# Undulator equation and natural line width

## Setting and result

SI units are used. An electron of charge $-e$, mass $m$ and total energy $E=\gamma mc^2$ enters a planar magnet along the $z$ axis. The magnet has $N$ periods of length $\lambda_u$. Put $k_u=2\pi/\lambda_u$, $L=N\lambda_u$ and $u=k_uz$. For $0\le z\le L$ the field and its vector potential are

$$B_y=\frac{\partial A_x}{\partial z}=B_0\cos u,\qquad A_x=\frac{B_0}{k_u}\sin u. \tag{1}$$

Both are taken to be independent of $x$ and $y$ and to vanish outside the magnet. The deflection parameter is the amplitude of $eA_x$ in units of $mc$:

$$K=\frac{eB_0}{mck_u}=\frac{eB_0\lambda_u}{2\pi mc}. \tag{2}$$

In practical units, $K$ = 0.934 $B_0[\mathrm T]\,\lambda_u[\mathrm{cm}]$.

Radiation is observed far away, in the direction $\hat{\mathbf s}=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$. The spectrum $I(\omega)$ is the energy radiated per unit angular frequency and solid angle, for $\omega>0$. Widths are full widths at half maximum (FWHM). Angle brackets denote the mean over one period, and $\operatorname{sinc}x=(\sin x)/x$.

**Result.** Let $\gamma\gg1$, $K/\gamma\ll1$, $\theta\ll1$, $N\gg1$ and $\hbar\omega\ll E$. The spectrum consists of lines at

$$\lambda_n=\frac{2\pi c}{\omega_n}=\frac{\lambda_u}{2n\gamma^2}\left(1+\frac{K^2}{2}+\gamma^2\theta^2\right),\qquad n=1,2,\dots \tag{3}$$

On axis the even harmonics vanish, and an odd harmonic has the shape and width

$$\frac{I(\omega)}{I(\omega_n)}=\operatorname{sinc}^2\!\left(\pi nN\,\frac{\omega-\omega_n}{\omega_n}\right),\qquad \frac{\Delta\omega}{\omega_n}=\frac{2x_h}{\pi}\,\frac{1}{nN}. \tag{4}$$

Here $x_h$ solves $\operatorname{sinc}^2x=1/2$ on $0<x<\pi$, where the function falls monotonically from 1 to 0. Numerically $x_h$ = 1.3916 and $2x_h/\pi$ = 0.886.

## Route 1: slippage and interference along a classical orbit

### Orbit

A static magnetic field does no work. With radiation reaction left out, $\gamma$ is constant. Write $\boldsymbol\beta=\mathbf v/c$. The Lorentz force gives $\gamma m\,dv_x/dt=ev_zB_y$, that is, $\gamma mc\,d\beta_x/dz=eB_y$. Integrate from $\beta_x=0$ at the entrance and use $\beta^2=1-1/\gamma^2$:

$$\beta_x=\frac K\gamma\sin u,\qquad \beta_z=\sqrt{1-\frac{1+K^2\sin^2u}{\gamma^2}}. \tag{5}$$

The slope $\beta_x/\beta_z$ changes sign under $u\to u+\pi$, so its mean is zero. Each period therefore displaces the electron by $\lambda_u$ along $z$ and restores its velocity.

### Slippage

A signal emitted at time $t$ from position $\mathbf r$ reaches the distant observer at $\tau=t-\hat{\mathbf s}\cdot\mathbf r/c$, up to a constant. Along the orbit $dt=dz/(c\beta_z)$, so

$$c\frac{d\tau}{dz}=\frac1{\beta_z}-\cos\theta-\frac{\beta_x}{\beta_z}\sin\theta\cos\phi .$$

Expand to second order in the small quantities $1/\gamma$, $K/\gamma$ and $\theta$:

$$c\frac{d\tau}{dz}=\frac{1+K^2\sin^2u+\gamma^2\theta^2-2\gamma\theta K\cos\phi\,\sin u}{2\gamma^2}. \tag{6}$$

Integrate over one period, with $\langle\sin u\rangle=0$ and $\langle\sin^2u\rangle=1/2$. The light gains on the electron by the slippage

$$\Lambda=\frac{\lambda_u}{2\gamma^2}\left(1+\frac{K^2}{2}+\gamma^2\theta^2\right). \tag{7}$$

The three terms come from the electron's speed being below $c$, from the extra length of the wiggling path, and from the oblique view. The azimuth $\phi$ has dropped out.

### Sum over periods

The Liénard–Wiechert far field of a point charge in vacuum gives

$$I(\omega)=\frac{e^2}{16\pi^3\varepsilon_0c}\left|\int\frac{d}{dt}\!\left[\frac{\hat{\mathbf s}\times(\hat{\mathbf s}\times\boldsymbol\beta)}{1-\hat{\mathbf s}\cdot\boldsymbol\beta}\right]e^{i\omega\tau}\,dt\right|^2. \tag{8}$$

Outside the magnet the velocity is constant and the integrand is zero. Inside, the bracket repeats from period to period while $\tau$ advances by $\Lambda/c$. Define the slippage in wavelengths,

$$\nu=\frac{\Lambda}{\lambda}=\frac{\omega\Lambda}{2\pi c},$$

and let $\mathbf a(\nu)$ be the integral in (8) over the first period. Period $j$, counted from zero, contributes $\mathbf a\,e^{2\pi ij\nu}$. The geometric sum has modulus $|1-e^{2\pi iN\nu}|/|1-e^{2\pi i\nu}|$, hence

$$I(\omega)=\frac{e^2}{16\pi^3\varepsilon_0c}\,|\mathbf a(\nu)|^2\,\frac{\sin^2N\pi\nu}{\sin^2\pi\nu}. \tag{9}$$

The last factor reaches its maximum $N^2$ at integer $\nu$, where all periods add in phase. The factor $\mathbf a$ does not depend on $N$. For large $N$ the lines therefore lie where the slippage is $n$ wavelengths per period, $\Lambda=n\lambda_n$. With (7), this is (3).

### Harmonics on axis

Set $\theta=0$ and integrate (6) from the entrance, where $\tau=0$:

$$\omega\tau=\nu\,(u-\xi\sin2u),\qquad \xi=\frac{K^2}{4\,(1+K^2/2)}.$$

The bracket in (8) becomes $-\hat{\mathbf x}\beta_x/(1-\beta_z)$, which is zero at both ends of a period. Integrate by parts, using $d\tau/dt=1-\beta_z$, to get $a_x=i\omega\int\beta_xe^{i\omega\tau}dt$. To leading order $dt=du/(ck_u)$, so

$$a_x(\nu)=\frac{2i\gamma K\nu}{1+K^2/2}\int_0^{2\pi}\sin u\;e^{i\nu(u-\xi\sin2u)}\,du. \tag{10}$$

At $\nu=n$ insert the Jacobi–Anger expansion in Bessel functions, $e^{-in\xi\sin2u}=\sum_lJ_l(n\xi)e^{-2ilu}$, and write $\sin u=(e^{iu}-e^{-iu})/2i$. A term survives the integration if $2l=n\pm1$. For even $n$ there is no such term, and the amplitude is zero. For odd $n$ the integral equals $i\pi D_n$, with

$$D_n=J_{(n-1)/2}(n\xi)-J_{(n+1)/2}(n\xi).$$

The spectrum at the centre of an odd line is then

$$I(\omega_n)=\frac{e^2\gamma^2N^2}{4\pi\varepsilon_0c}\,F_n,\qquad F_n=\left(\frac{nKD_n}{1+K^2/2}\right)^2. \tag{11}$$

### Width

Take a harmonic with $\mathbf a(n)\ne0$. Put $\nu=n+x/(\pi N)$ and let $N$ grow at fixed $x$. Then $\mathbf a(\nu)\to\mathbf a(n)$, and

$$\frac1{N^2}\frac{\sin^2N\pi\nu}{\sin^2\pi\nu}=\frac{\sin^2x}{N^2\sin^2(x/N)}\to\operatorname{sinc}^2x .$$

Since $\nu=n\omega/\omega_n$, the argument is $x=\pi nN(\omega-\omega_n)/\omega_n$. The half-maximum points $x=\pm x_h$ are separated by $\Delta\omega/\omega_n=2x_h/(\pi nN)$. This is (4).

## Route 2: momentum balance in the emission of one photon

This route uses stationary quantum states and conservation laws. No orbit and no arrival time enter.

### Electron states

Treat the electron as a spinless charge. At energy $E$ it obeys the Klein–Gordon equation

$$\left[(-i\hbar\nabla+e\mathbf A)^2+m^2c^2\right]\psi=\frac{E^2}{c^2}\,\psi .$$

The potential depends on $z$ alone, so the transverse canonical momentum $\mathbf p_\perp$ is conserved. With $\psi=e^{i\mathbf p_\perp\cdot\mathbf r/\hbar}f(z)$,

$$\hbar^2f''+p_z^2f=0,\qquad p_z^2(z)=\frac{E^2}{c^2}-m^2c^2-(\mathbf p_\perp+e\mathbf A)^2 .$$

Let the de Broglie wavelength be much shorter than $\lambda_u$, and let $E/c$ far exceed $mc$ and $|\mathbf p_\perp+e\mathbf A|$. The forward WKB solution is

$$f=p_z^{-1/2}\exp\!\left(\frac i\hbar\int_0^zp_z\,dz'\right),\qquad p_z\simeq\frac Ec-\frac{c\left[m^2c^2+(\mathbf p_\perp+e\mathbf A)^2\right]}{2E}.$$

Inside the magnet $p_z$ is periodic. So $f$ is a Bloch wave: $e^{i\bar pz/\hbar}$ times a function of period $\lambda_u$, with quasi-momentum $\bar p=\langle p_z\rangle$. From (1) and (2), $\langle A_x\rangle=0$ and $\langle e^2A_x^2\rangle=(Kmc)^2/2$. Therefore

$$\bar p=\frac Ec-\frac{m_*^2c^4+c^2p_\perp^2}{2cE},\qquad m_*^2=m^2\left(1+\frac{K^2}2\right). \tag{12}$$

To this order the electron has the dispersion of a free particle of mass $m_*$.

### Emission amplitude

The initial state has energy $E$ and $\mathbf p_\perp=0$. The photon has wave vector $\mathbf k=(\omega/c)\hat{\mathbf s}$ and polarisation $\boldsymbol\epsilon$ perpendicular to $\mathbf k$. To first order in the coupling to the radiation field, the amplitude is proportional to

$$\int\psi_f^*\,e^{-i\mathbf k\cdot\mathbf r}\;\boldsymbol\epsilon^*\cdot(-i\hbar\nabla+e\mathbf A)\,\psi_i\;d^3r .$$

By Fermi's golden rule the spectrum is its squared modulus times factors that are smooth in $\omega$ and independent of $N$. The magnet is static, so energy is conserved. The integrals over $x$ and $y$ conserve transverse momentum. The final electron thus has

$$E_f=E-\hbar\omega,\qquad \mathbf p_{\perp f}=-\hbar\mathbf k_\perp,\qquad p_{\perp f}\simeq\hbar\omega\theta/c .$$

What remains from the interior of the magnet is

$$M=\int_0^Lg(z)\,e^{iqz}\,dz,\qquad \hbar q=\bar p_i-\bar p_f-\hbar k_z. \tag{13}$$

The function $g$ collects the periodic parts of both Bloch waves and of the coupling. It has period $\lambda_u$.

### Momentum mismatch

Insert (12) for both states, and $k_z\simeq(\omega/c)(1-\theta^2/2)$. The terms $E/c$, $E_f/c$ and $\hbar\omega/c$ cancel by energy conservation, leaving

$$\hbar q=\frac{m_*^2c^3}{2}\left(\frac1{E_f}-\frac1E\right)+\frac{\hbar\omega\theta^2}{2c}\left(\frac{\hbar\omega}{E_f}+1\right).$$

The first bracket equals $\hbar\omega/(EE_f)$ and the second equals $E/E_f$. With $E=\gamma mc^2$,

$$q=\frac{\omega}{2\gamma^2c}\;\frac{1+K^2/2+\gamma^2\theta^2}{1-\hbar\omega/E}. \tag{14}$$

The mismatch is positive.

On the two field-free half-lines the integrand is a plane wave whose wave number, (14) with $K=0$, is nonzero. With the coupling switched off slowly at infinity, these regions give end terms whose moduli do not depend on $N$. They are dropped against the term proportional to $N$ found next.

### Line positions

Expand $g(z)=\sum_lg_le^{-ilk_uz}$. The coefficients do not depend on $N$. Integrate (13) term by term:

$$M=L\sum_lg_l\,e^{ix_l}\operatorname{sinc}x_l,\qquad x_l=\frac{(q-lk_u)L}{2}. \tag{15}$$

Near $q=nk_u$ the term $l=n$ is of order $L$. Any other term has $x_l=x_n+\pi N(n-l)$, and $|\operatorname{sinc}x|\le1/|x|$ makes it smaller by a factor of order $1/N$. Lines therefore occur where the quasi-momentum mismatch $\hbar q$ equals $n$ reciprocal-lattice quanta $\hbar k_u$. Since $q>0$, $n$ is a positive integer.

Call the line frequency $\tilde\omega_n$. By (14), the condition $q=nk_u$ reads

$$\frac{\tilde\omega_n}{1-\hbar\tilde\omega_n/E}=\frac{2n\gamma^2ck_u}{1+K^2/2+\gamma^2\theta^2}.$$

The right side is the $\omega_n$ of (3). Solving,

$$\tilde\omega_n=\frac{\omega_n}{1+\hbar\omega_n/E},\qquad \tilde\lambda_n=\lambda_n+\frac{2\pi\hbar c}{E}. \tag{16}$$

Recoil lengthens the wavelength by the fraction $\hbar\omega_n/E$. For $\hbar\omega_n\ll E$, (16) becomes (3).

### Harmonics on axis

At $\theta=0$ both electron states have $\mathbf p_\perp=0$. The coupling is $eA_x$ for polarisation along $x$ and zero for polarisation along $y$. It vanishes outside the magnet, so there are no end terms.

The Bloch factors now depend on $A_x^2$ and have period $\lambda_u/2$, while $A_x$ changes sign over that distance. Hence $g(z+\lambda_u/2)=-g(z)$, which forces $g_l=0$ for even $l$. The even harmonics vanish.

### Width

For odd $n$ with $g_n\ne0$ and large $N$, (15) gives $|M|^2=L^2|g_n|^2\operatorname{sinc}^2x_n$, and the smooth factors are constant across the line. The half-maximum points $x_n=\pm x_h$ are separated by $\Delta q=4x_h/L$. With $k_uL=2\pi N$,

$$\frac{\Delta q}{q}=\frac{4x_h}{nk_uL}=\frac{2x_h}{\pi nN}.$$

From (14), $d\ln q/d\ln\omega=1/(1-\hbar\omega/E)$. Across a narrow line, then,

$$\frac{\Delta\omega}{\tilde\omega_n}=\frac{2x_h}{\pi nN}\left(1-\frac{\hbar\tilde\omega_n}{E}\right). \tag{17}$$

For $\hbar\omega\ll E$ the mismatch is proportional to $\omega$, so $x_n=\pi nN(\omega-\omega_n)/\omega_n$. Both parts of (4) follow.

## What each route assumes

### Premises of both

- **Field.** It is static, planar and given by (1), with $N$ identical periods and no transverse variation.
- **Small angles.** Terms beyond second order in $1/\gamma$, $K/\gamma$ and $\theta$ are dropped.
- **Many periods.** The $\operatorname{sinc}^2$ shape is the limit of large $N$ at fixed distance from the line centre, measured in line widths.
- **One electron, one direction.** There is no average over energy, entrance angle or detector aperture.

### Premises that differ

| | Route 1 | Route 2 |
|---|---|---|
| Electron | point charge on an orbit | spinless forward WKB wave |
| Radiation | classical far field | one photon, first-order coupling |
| Energy loss | none, $\gamma$ constant | $\hbar\omega$, recoil kept |
| Line condition | $\Lambda=n\lambda$ | $q=nk_u$ |
| Source of the width | $N$ interfering amplitudes | interaction length $L$ |
| Use of $N\gg1$ | $\mathbf a$ constant across the line, $\sin(x/N)\simeq x/N$ | one Fourier term kept, smooth factors constant, end terms dropped |

Route 1 gives the spectrum (9) for any $N$ and the absolute strength (11), but contains no recoil. Route 2 gives the recoil shift (16); its normalisation was left open. The two meet as $\hbar\omega/E\to0$, where (7) and (14) give $q\lambda_u=2\pi\nu$: the mismatch phase per period is the slippage phase.

### Size of the conditions

**Expansion.** Put $\sigma=(1+K^2\sin^2u)/\gamma^2$. On axis the slippage per unit length is $1/\beta_z-1=\sigma/2+3\sigma^2/8+\dots$ With $\langle\sin^4u\rangle=3/8$, the second term lengthens $\Lambda$ by the fraction

$$\eta=\frac{3}{4\gamma^2}\,\frac{1+K^2+K^4\langle\sin^4u\rangle}{1+K^2/2}.$$

This correction and the one-photon recoil shift (16) are small against the natural width (4) if $\eta$ and $\hbar\omega_n/E$ are both much smaller than $1/(nN)$.

**Energy and angle.** By (2), $K$ does not depend on $\gamma$. By (3), a small relative energy offset $\delta$ then shifts the on-axis frequency by the fraction $2\delta$. An angle $\theta$ lengthens the wavelength by the fraction $\gamma^2\theta^2/(1+K^2/2)$. These shifts equal the natural width at

$$\delta_n=\frac{x_h}{\pi nN},\qquad \theta_n=\frac1\gamma\sqrt{\frac{2x_h\,(1+K^2/2)}{\pi nN}}. \tag{18}$$

For electrons whose intensities add, (4) describes the beam when the energy spread is well below $\delta_n$ and the divergence and aperture angle are well below $\theta_n$.

## Numerical example

Take $\lambda_u$ = 33 mm, $K$ = 2.7 and $E$ = 7 GeV. The number of periods is an assumed model parameter, $N$ = 70; the widths and tolerances below belong to this model.

Then $\gamma$ = 13699, $B_0$ = 0.876 T and $L$ = 2.31 m. The largest deflection angle is $K/\gamma$ = 1.97 × 10⁻⁴ rad, and $1+K^2/2$ = 4.645.

The table lists the on-axis lines. Its last column is found numerically from (9) and (10) without the large-$N$ limit, as the relative distance between the points where $I$ falls to half of $I(\omega_n)$.

| $n$ | $\lambda_n$ (nm) | $\hbar\omega_n$ (keV) | $F_n$ | Width from (4) (%) | Width from (9), (10) (%) |
|---|---|---|---|---|---|
| 1 | 0.408 | 3.04 | 0.200 | 1.266 | 1.265 |
| 3 | 0.136 | 9.11 | 0.348 | 0.4219 | 0.4218 |
| 5 | 0.0817 | 15.2 | 0.414 | 0.2531 | 0.2531 |

The two widths agree to better than one part in a thousand. Since $\omega_n=n\omega_1$, the absolute width in (4) is the same for each odd harmonic: $\hbar\Delta\omega$ = 38.4 eV. Off axis, at $\theta=1/\gamma$ = 7.30 × 10⁻⁵ rad, the fundamental moves to 0.496 nm.

The normalised on-axis spectrum $I(\omega)/I(\omega_n)$ of (4) is plotted against the relative detuning for the first three odd harmonics, with $N$ = 70. The lines share the $\operatorname{sinc}^2$ shape and narrow as $1/n$ on this scale: the full width at half maximum falls from 1.27 % for $n=1$ to 0.422 % for $n=3$ and 0.253 % for $n=5$.

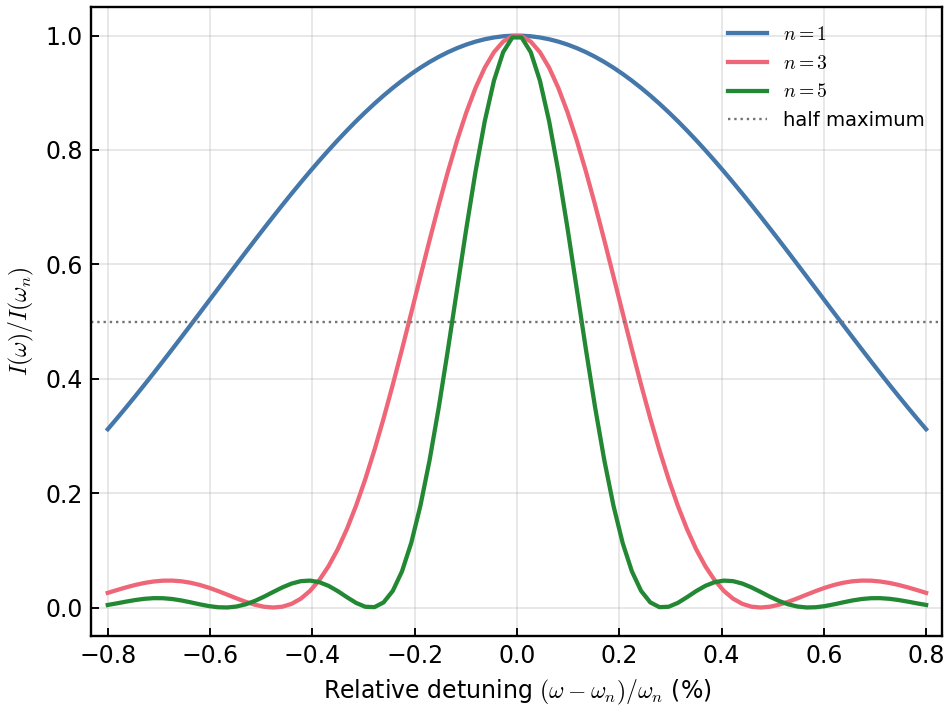

The recoil shifts and the tolerances (18) are:

| $n$ | $\hbar\omega_n/E$ | $\delta_n$ | $\theta_n$ (rad) |
|---|---|---|---|
| 1 | 4.34 × 10⁻⁷ | 0.00633 | 1.77 × 10⁻⁵ |
| 3 | 1.30 × 10⁻⁶ | 0.00211 | 1.02 × 10⁻⁵ |
| 5 | 2.17 × 10⁻⁶ | 0.00127 | 7.92 × 10⁻⁶ |

The expansion correction is $\eta$ = 2.4 × 10⁻⁸. For all three lines, both $\eta$ and the recoil shift are below a thousandth of the relative natural width.